# Weighing the bond of a single electron

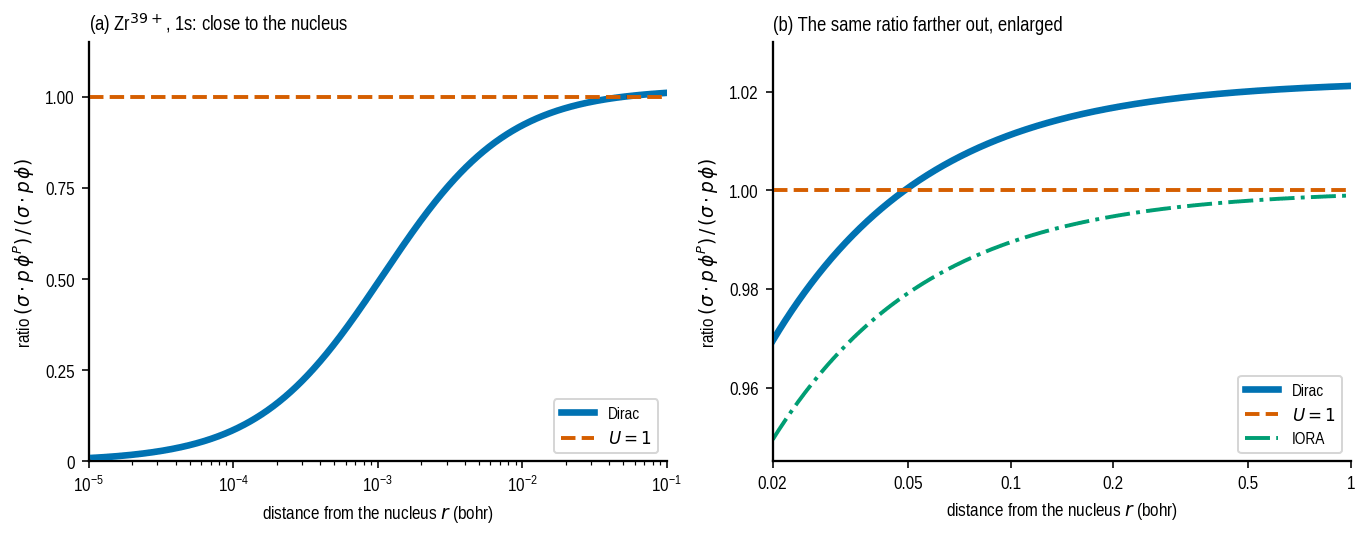

Zr³⁹⁺ has one electron and nuclear charge $Z=40$. Its relativistic wave has a large component $\phi$ and a small one. The plotted ratio compares the true small component with the one that a nonrelativistic recipe ($U=1$) builds from $\phi$. The curves are calculated, not measured. For a point nucleus, the Dirac equation gives

$$\text{ratio}=\frac{1}{1+(E-V)/2c^2},\qquad V=-\frac{Z}{r}.$$

$E$ is the electron's energy without its rest energy, and $c\approx137.04$ is the speed of light. Everything is in atomic units (energy in hartree, 27.2 eV).

**1. Where does the recipe make the small component too large?**

Wherever blue runs below the dashed line: close to the nucleus. Beyond the crossing in panel (b), the recipe makes it slightly too small.

**2. How tightly is the electron bound?**

At the crossing the ratio is 1, so $E=V$. Read the crossing radius $r_0$ in panel (b) and calculate $E=-40/r_0$. A radius of exactly 0.05 bohr would give −800 hartree; yours is slightly smaller, so the binding is slightly stronger, about 22 keV.

**3. Where would the ratio be one half for a one-electron ion with $Z=20$?**

In panel (a), with $Z=40$, the height 0.50 lies close to 0.001 bohr. There the denominator is 2, so

$$E-V=2c^2\approx37\,600.$$

Beside this, $E$ is small, so nearly all of it must come from $-V=Z/r$. With half the charge, the electron must be at half the distance to reach the same $Z/r$: about 0.0005 bohr. The weaker binding hardly matters.

**4. How can the green curve check your reading of the binding energy?**

IORA, an approximate method, uses the same formula but leaves out $E$. At the right edge of panel (b), $V$ has almost faded, so green nearly reaches 1 while blue stays higher. Their vertical gap is therefore roughly $|E|/2c^2$. With a gap of 0.022,

$$|E|\approx0.022\times37\,600\approx830\ \text{hartree}.$$

A height difference and a crossing radius are separate readings of the energy used to draw the blue curve, and they agree to within a few per cent.